# Finite-cell error of first-principles electronic stopping at high speed

**Problem.** An ion of charge $Ze$ moves at speed $v$ through electrons of plasma frequency $\omega_p$. Its stopping power is computed in a periodic cubic cell of side $L$. Find by how much the stopping number of the cell differs from that of the unbounded medium. Evaluate the difference for 2 MeV protons in a model of a copper supercell.

## 1. Premises and conventions

SI units are used; $e$ is the elementary charge and $m$ the electron mass. Fields vary as $\exp[i(\mathbf q\cdot\mathbf r-\omega t)]$, and a mode of wave vector $\mathbf q$ takes up momentum in units of $\hbar\mathbf q$. The stopping power $S$ is the energy lost by the ion per unit path, positive for a retarding force.

**P1. Projectile.** The ion is a point charge $Ze$ with constant velocity $\mathbf v$. The motion is nonrelativistic and the interaction is the Coulomb interaction.

**P2. Medium.** The electrons form a uniform gas of density $n_e$ on a rigid neutralising background. They respond linearly, with the single-pole dielectric function

$$\frac{1}{\varepsilon(q,\omega)}=1-\frac{\omega_p^2}{\omega_q^2-\omega^2-i\gamma\omega},\qquad \omega_q^2=\omega_p^2+\left(\frac{\hbar q^2}{2m}\right)^2,\qquad \omega_p^2=\frac{n_ee^2}{\varepsilon_0m}. \tag{1}$$

Here $\gamma>0$ is a damping rate. The excitation energy $\hbar\omega_q$ tends to the plasmon energy at small $q$ and to the recoil energy of a free electron at large $q$.

**P3. Cell.** The cell is a cube of volume $\Omega=L^3$ with periodic boundary conditions. It holds one ion and a uniform compensating charge $-Ze$. At every wave vector that the cell admits, its electrons respond with the function (1). The error to be found is therefore the one caused by periodicity.

**P4. Order of limits.** The force is evaluated in the steady state at $\gamma>0$. It is then averaged uniformly over the directions of $\mathbf v$ relative to the cell axes. Finally $\gamma\to0^+$.

**P5. Speed.** The speed is high enough that

$$\eta\equiv\frac{\hbar\omega_p}{mv^2}<1 .$$

Expansions for $\eta\ll1$ are marked where they are made. No wave vector of the cell lies on the threshold $qv=\omega_q$.

The stopping number $B$ is defined by

$$S=S_0B,\qquad S_0=\frac{Z^2e^2\omega_p^2}{4\pi\varepsilon_0v^2}=\frac{Z^2e^4n_e}{4\pi\varepsilon_0^2mv^2}. \tag{2}$$

Its value in the cell is $B_L$ and its value in the unbounded medium is $B_\infty$. The finite-cell error is $\Delta=B_\infty-B_L$, positive when the cell gives too little stopping.

## 2. Force on the ion in the cell

A function with the period of the cell contains the wave vectors

$$\mathbf G=\frac{2\pi}{L}\,\mathbf n,$$

where $\mathbf n$ is a vector of three integers. The ion, its periodic images and the compensating charge have the density

$$\rho(\mathbf r,t)=Ze\sum_{\mathbf n}\delta(\mathbf r-\mathbf vt-L\mathbf n)-\frac{Ze}{\Omega}=\frac{Ze}{\Omega}\sum_{\mathbf G\ne0}e^{i\mathbf G\cdot(\mathbf r-\mathbf vt)} .$$

The second form is the Fourier series of the periodic delta function, whose $\mathbf G=0$ term is cancelled by the compensating charge. The smallest momentum transfer in the cell is thus $2\pi\hbar/L$, and the mode $\mathbf G$ is driven at the frequency $\omega=\mathbf G\cdot\mathbf v$.

By Poisson's equation and P2, each Fourier component of the total potential equals that of $\rho$ divided by $\varepsilon_0G^2\varepsilon(G,\mathbf G\cdot\mathbf v)$. Subtracting the bare potential leaves the induced potential

$$\phi_{\rm ind}(\mathbf r,t)=\frac{Ze}{\varepsilon_0\Omega}\sum_{\mathbf G\ne0}\frac{1}{G^2}\left[\frac{1}{\varepsilon(G,\mathbf G\cdot\mathbf v)}-1\right]e^{i\mathbf G\cdot(\mathbf r-\mathbf vt)} .$$

The bare field of the images and of the compensating charge exerts no force on the ion, because these charges are arranged with inversion symmetry about it. The force is therefore $\mathbf F=-Ze\nabla\phi_{\rm ind}$ at $\mathbf r=\mathbf vt$, and

$$S(\mathbf v)=-\frac{\mathbf F\cdot\mathbf v}{v}=\frac{Z^2e^2}{\varepsilon_0\Omega v}\sum_{\mathbf G\ne0}\frac{i\,\mathbf G\cdot\mathbf v}{G^2}\left[\frac{1}{\varepsilon(G,\mathbf G\cdot\mathbf v)}-1\right].$$

By (1), the real part of $1/\varepsilon$ is even in $\omega$ and the imaginary part is odd. In each pair $\pm\mathbf G$ the real parts cancel and the imaginary parts add. With $i\cdot i=-1$ this gives

$$S(\mathbf v)=\frac{Z^2e^2}{\varepsilon_0\Omega v}\sum_{\mathbf G\ne0}\frac{\mathbf G\cdot\mathbf v}{G^2}\,W(G,\mathbf G\cdot\mathbf v), \tag{3}$$

where the loss function is

$$W(q,\omega)=\operatorname{Im}\left[-\frac1\varepsilon\right]=\frac{\omega_p^2\gamma\omega}{(\omega_q^2-\omega^2)^2+\gamma^2\omega^2}. \tag{4}$$

Since $\omega W\ge0$, no term of (3) accelerates the ion.

For $G$ so large that $\omega_G\ge2Gv$, the denominator of (4) is at least $9\omega_G^4/16$, which grows as $G^8$. The terms of (3) are then bounded by a constant times $\gamma G^{-8}$. The series converges uniformly in direction and for bounded $\gamma$, so the average and the limit in P4 may be taken term by term.

## 3. Average over directions

First find the total weight of the loss function. Put $u=\omega-\omega_q^2/\omega$, which runs from $-\infty$ to $\infty$ as $\omega$ runs from $0$ to $\infty$. Then (4) gives

$$\omega W=\frac{\omega_p^2\gamma}{u^2+\gamma^2}.$$

The substitution $\omega\to\omega_q^2/\omega$ leaves $u^2$ unchanged and replaces the measure $d\omega$ by $(\omega_q^2/\omega^2)\,d\omega$. The mean of the two measures is $du/2$, so

$$\int_0^\infty\omega W\,d\omega=\frac{\omega_p^2}{2}\int_{-\infty}^{\infty}\frac{\gamma\,du}{u^2+\gamma^2}=\frac{\pi}{2}\,\omega_p^2 . \tag{5}$$

This is the f-sum rule for the model. As $\gamma\to0^+$ the whole weight gathers at $u=0$, that is, at $\omega=\omega_q$.

For a fixed direction in which no mode satisfies $\mathbf G\cdot\mathbf v=\pm\omega_G$, every term of (3) vanishes in this limit. The average in P4, taken before the limit, includes all the directions in which a mode does resonate.

Let $\mu$ be the cosine of the angle between $\mathbf G$ and $\mathbf v$. It is uniformly distributed on $[-1,1]$, and $\omega=Gv\mu$. Because $\omega W$ is even in $\omega$,

$$\langle\omega W\rangle=\frac12\int_{-1}^{1}\omega W\,d\mu=\frac{1}{Gv}\int_0^{Gv}\omega W\,d\omega\;\longrightarrow\;\frac{\pi\omega_p^2}{2Gv}\,\Theta(Gv-\omega_G),$$

where $\Theta$ is the unit step function. A mode contributes its full weight (5) if its frequency lies below $Gv$, and nothing if it lies above.

Insert this average in (3) and divide by $S_0$ from (2). The numerical factors combine to $4\pi\cdot\pi/2=2\pi^2$:

$$B_L=\frac{2\pi^2}{\Omega}\sum_{\mathbf G\ne0}\frac{\Theta(Gv-\omega_G)}{G^3}. \tag{6}$$

## 4. The unbounded medium

The step function equals one where $q^2v^2>\omega_p^2+\hbar^2q^4/4m^2$. The corresponding equality is a quadratic in $q^2$, with the roots

$$q_\pm^2=\frac{2m^2v^2}{\hbar^2}\left(1\pm\sqrt{1-\eta^2}\right).$$

They are real and distinct by P5, and their product gives $q_+q_-=2m\omega_p/\hbar$. The contributing wave numbers therefore fill the interval $q_-<q<q_+$, with

$$q_+=\frac{2mv}{\hbar}\,b,\qquad q_-=\frac{\omega_p}{vb},\qquad b=\left[\frac{1+\sqrt{1-\eta^2}}{2}\right]^{1/2}. \tag{7}$$

For $\eta\ll1$, $\ln b=-\eta^2/8+O(\eta^4)$.

For a single ion in the unbounded medium, the Fourier series of Section 2 becomes a Fourier integral. The same steps then hold with $\Omega^{-1}\sum_{\mathbf G}$ replaced by $\int d^3q/(2\pi)^3$, and (6) becomes

$$B_\infty=\frac{2\pi^2}{(2\pi)^3}\int_{q_-}^{q_+}\frac{4\pi q^2\,dq}{q^3}=\ln\frac{q_+}{q_-}=\ln\frac{2mv^2}{\hbar\omega_p}+2\ln b . \tag{8}$$

For $\eta\ll1$ this is the Bethe logarithm with mean excitation energy $\hbar\omega_p$. Equal intervals of $\ln q$ between $q_-$ and $q_+$ contribute equally to it.

## 5. The cell: a lattice sum

Measure the two limits in units of $2\pi/L$:

$$R_\pm=\frac{q_\pm L}{2\pi}.$$

With $G=2\pi|\mathbf n|/L$, the powers of $L$ in the prefactor of (6) cancel, and

$$B_L=\frac1{4\pi}\sum_{R_-<|\mathbf n|<R_+}\frac{1}{|\mathbf n|^3},\qquad B_\infty=\ln\frac{R_+}{R_-}. \tag{9}$$

The task is thus to evaluate, for $R\ge1$,

$$\sigma(R)=\frac1{4\pi}\sum_{0<|\mathbf n|\le R}\frac1{|\mathbf n|^3}.$$

**Counting the points.** Let $N(r)$ be the number of integer points with $|\mathbf n|\le r$, the origin included, and write

$$N(r)=\frac{4\pi}{3}r^3+P(r).$$

Centre a unit cube on each point counted. No part of a cube is farther than $d=\sqrt3/2$ from its centre. For $r\ge1$ the cubes therefore lie inside the sphere of radius $r+d$ and cover the sphere of radius $r-d$. Comparing volumes gives

$$|P(r)|\le\frac{4\pi}{3}\left(3dr^2+3d^2r+d^3\right). \tag{10}$$

**Turning the sum into an integral.** Each term can be written as

$$\frac1{|\mathbf n|^3}=\frac1{R^3}+3\int_{|\mathbf n|}^R\frac{dr}{r^4}.$$

On summing, a given $r$ is counted once for each of the $N(r)-1$ nonzero points within it. Hence

$$4\pi\sigma(R)=\frac{N(R)-1}{R^3}+3\int_1^R\frac{N(r)-1}{r^4}\,dr=4\pi\ln R+\frac{4\pi}{3}-1+\frac{P(R)}{R^3}+3\int_1^R\frac{P(r)}{r^4}\,dr .$$

By (10) the last integral converges as $R\to\infty$. Write it as the integral to infinity minus the tail beyond $R$, and collect all terms independent of $R$ in a constant $4\pi\kappa$:

$$\sigma(R)=\ln R+\kappa+\xi(R),\qquad \xi(R)=\frac1{4\pi}\left[\frac{P(R)}{R^3}-3\int_R^\infty\frac{P(r)}{r^4}\,dr\right]. \tag{11}$$

Inserting (10) in both parts of $\xi$ and integrating bounds the remainder:

$$|\xi(R)|\le\bar\xi(R)=\frac{4d}{R}+\frac{5d^2}{2R^2}+\frac{2d^3}{3R^3}. \tag{12}$$

## 6. The constant $\kappa$

For $s>0$ define the convergent sum

$$D(s)=\frac1{4\pi}\sum_{\mathbf n\ne0}|\mathbf n|^{-3-s}.$$

The constant follows from expanding $D$ about $s=0$ in two ways.

**First expansion.** Use $|\mathbf n|^{-s}=s\int_{|\mathbf n|}^\infty r^{-1-s}\,dr$ and then (11):

$$D(s)=s\int_1^\infty\sigma(r)\,r^{-1-s}\,dr=\frac1s+\kappa+O(s). \tag{13}$$

The logarithm gives $1/s$ and the constant gives $\kappa$. The remainder gives $O(s)$, because $\int_1^\infty\bar\xi(r)\,dr/r$ is finite.

**Second expansion.** Put $p=(3+s)/2$ and introduce the theta function

$$\theta(t)=\sum_{k=-\infty}^{\infty}e^{-\pi k^2t},\qquad \theta^3(t)-1=\sum_{\mathbf n\ne0}e^{-\pi|\mathbf n|^2t}.$$

Euler's integral for the gamma function, applied term by term, gives

$$4\pi D(s)=\frac{\pi^p}{\Gamma(p)}\int_0^\infty t^{p-1}\left[\theta^3(t)-1\right]dt .$$

Split the integral at $t=1$. In the lower part substitute $t\to1/t$ and use Jacobi's identity $\theta(1/t)=\sqrt t\,\theta(t)$, valid for $t>0$. The pure powers of $t$ integrate directly, with the result

$$4\pi D(s)=\frac{\pi^p}{\Gamma(p)}\left\{\frac2s-\frac1p+\int_1^\infty\left(t^{p-1}+t^{1/2-p}\right)\left[\theta^3(t)-1\right]dt\right\}.$$

As $s\to0$ the braces equal $2/s-2/3+J+O(s)$, where

$$J=\int_1^\infty\left(\sqrt t+\frac1t\right)\left[\theta^3(t)-1\right]dt .$$

The prefactor expands as

$$\frac{\pi^p}{\Gamma(p)}=2\pi\left\{1+\frac s2\left[\ln\pi-\psi(3/2)\right]+O(s^2)\right\}.$$

Here $\psi$ is the digamma function, with $\psi(3/2)=2-\gamma_E-2\ln2$, and $\gamma_E$ is Euler's constant. Multiplying the two expansions reproduces the pole $1/s$ of (13). Comparing the constant terms gives

$$\kappa=\frac12\left[\ln4\pi+\gamma_E-\frac83+J\right]. \tag{14}$$

Numerical quadrature yields $J$ = 0.1667 and hence $\kappa$ = 0.3041.

## 7. The finite-cell error

Define the critical side

$$L_c=\frac{2\pi}{q_-}=\frac{2\pi v}{\omega_p}\,b,$$

so that $R_-=L/L_c$. Consider a cell with $R_-<1<R_+$, that is,

$$\frac{\pi\hbar}{mvb}<L<L_c. \tag{15}$$

Every nonzero integer vector has $|\mathbf n|\ge1$, so the lower limit in (9) excludes no term. The sum is cut off by the cell instead of by the plasmon threshold, and (11) gives

$$B_L=\sigma(R_+)=\ln\frac{q_+L}{2\pi}+\kappa+\xi(R_+). \tag{16}$$

Subtract this from $B_\infty=\ln(R_+/R_-)$. The upper limit cancels from the logarithms, leaving $\Delta=\ln(L_c/L)-\kappa-\xi(R_+)$, or

$$\boxed{\;\Delta=\ln\frac{2\pi v}{\omega_pL}-\kappa+\ln b-\xi(R_+)\;} \tag{17}$$

This holds under P1–P5 and condition (15), with $|\xi|$ bounded by (12). At high speed, where $\eta\ll1$ and $R_+\gg1$, the last two terms tend to zero. The error of the stopping power is then

$$S_\infty-S_L\simeq\frac{Z^2e^2\omega_p^2}{4\pi\varepsilon_0v^2}\left[\ln\frac{2\pi v}{\omega_pL}-\kappa\right]. \tag{18}$$

Four consequences follow.

1. **Effective cutoff.** Apart from $\xi$, (16) equals $\ln(q_+/q_{\rm eff})$ with $q_{\rm eff}=e^{-\kappa}\,2\pi/L$, where $e^{-\kappa}$ = 0.738. Cutting the integral (8) at $2\pi/L$ would give the logarithm in (18) without $\kappa$, and would overstate the deficit by that constant.

2. **Sign.** The cell gives too little stopping when $\ln(L_c/L)>\kappa+\bar\xi(R_+)$. It gives too much when $0<\ln(L_c/L)<\kappa-\bar\xi(R_+)$. The condition $L<L_c$ by itself does not fix the sign.

3. **Dependence on speed and size.** At high speed (16) becomes $B_L\simeq\ln(mvL/\pi\hbar)+\kappa$, which does not contain $\omega_p$. It grows as $\ln v$, whereas $B_\infty$ grows as $2\ln v$. Doubling $L$ within the range (15) lowers $\Delta$ by $\ln2$, apart from the remainders.

4. **Large cells.** For $L>L_c$, (9) gives $B_L=\sigma(R_+)-\sigma(R_-)$. The constant $\kappa$ cancels and $\Delta=\xi(R_-)-\xi(R_+)$. By (12) this tends to zero as $L\to\infty$, so the cell sum converges to (8).

## 8. Illustration: protons in a model copper supercell

Copper is represented by a model metal with assumed parameters: a face-centred cubic lattice of cube edge $a$ = 0.36 nm, and $z$ = 11 responding electrons per atom, spread uniformly as in P2. The results below are those of this model. The supercell has 3 cube edges on a side, so it holds 108 atoms and $L$ = 1.08 nm.

A proton ($Z=1$, mass $m_p$) of kinetic energy $E$ = 2 MeV has, by P1, the speed $v=\sqrt{2E/m_p}$ = 1.96 × 10⁷ m/s. With four atoms per cube, the remaining quantities are as follows.

| Quantity | Formula | Value |
|---|---|---|
| Electron density | $n_e=4z/a^3$ | 943 nm⁻³ |
| Plasmon energy | $\hbar\omega_p$, from (1) | 36.1 eV |
| Speed parameter | $\eta=\hbar\omega_p/mv^2$ | 0.0166 |
| Critical side | $L_c=2\pi vb/\omega_p$ | 2.24 nm |
| Lower limit | $R_-=L/L_c$ | 0.481 |
| Upper limit | $R_+=q_+L/2\pi$ | 58.1 |
| Prefactor | $S_0$, from (2) | 11.3 eV/nm |

Since $\eta<1$ and $R_-<1<R_+$, the speed condition of P5 and condition (15) are met.

For the unbounded medium, (8) gives $B_\infty$ = 4.79 and $S_\infty$ = 54.1 eV/nm.

For the cell, $\ln(L_c/L)$ = 0.732, and (12) bounds the remainder by $\bar\xi(R_+)$ = 0.060. Subtracting $\kappa$ as in (17) gives

$\Delta$ = 0.428 ± 0.060,

where ± denotes this bound. Within the same bound $B_L$ = 4.37, which corresponds to $S_L$ = 49.3 ± 0.7 eV/nm.

The direction-averaged stopping power of the model supercell is therefore too small by 4.8 ± 0.7 eV/nm, or (8.9 ± 1.3) % of the value in the unbounded medium.

The cell side $L$ is varied in the figure, which shows $\Delta$ for 2 MeV protons in the same model metal, with $\xi(R_+)$ neglected. Below $L_c$ = 2.24 nm the error follows (17): it lies lower by $\kappa$ than the estimate from cutting the integral (8) at $2\pi/L$, and it changes sign at $L$ = 1.66 nm. From $L_c$ on, that estimate is zero, whereas the error of the lattice sum oscillates about zero, jumping up each time a shell of wave vectors falls below $q_-$ and drops out of (9).

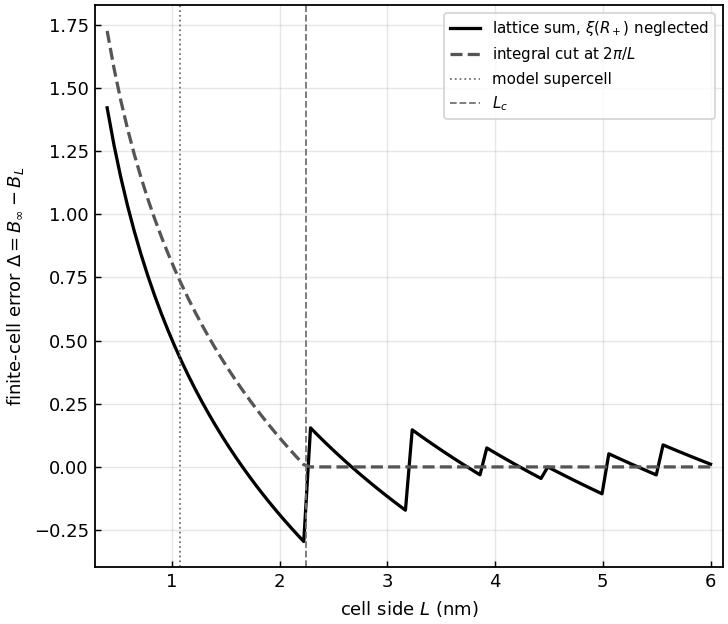

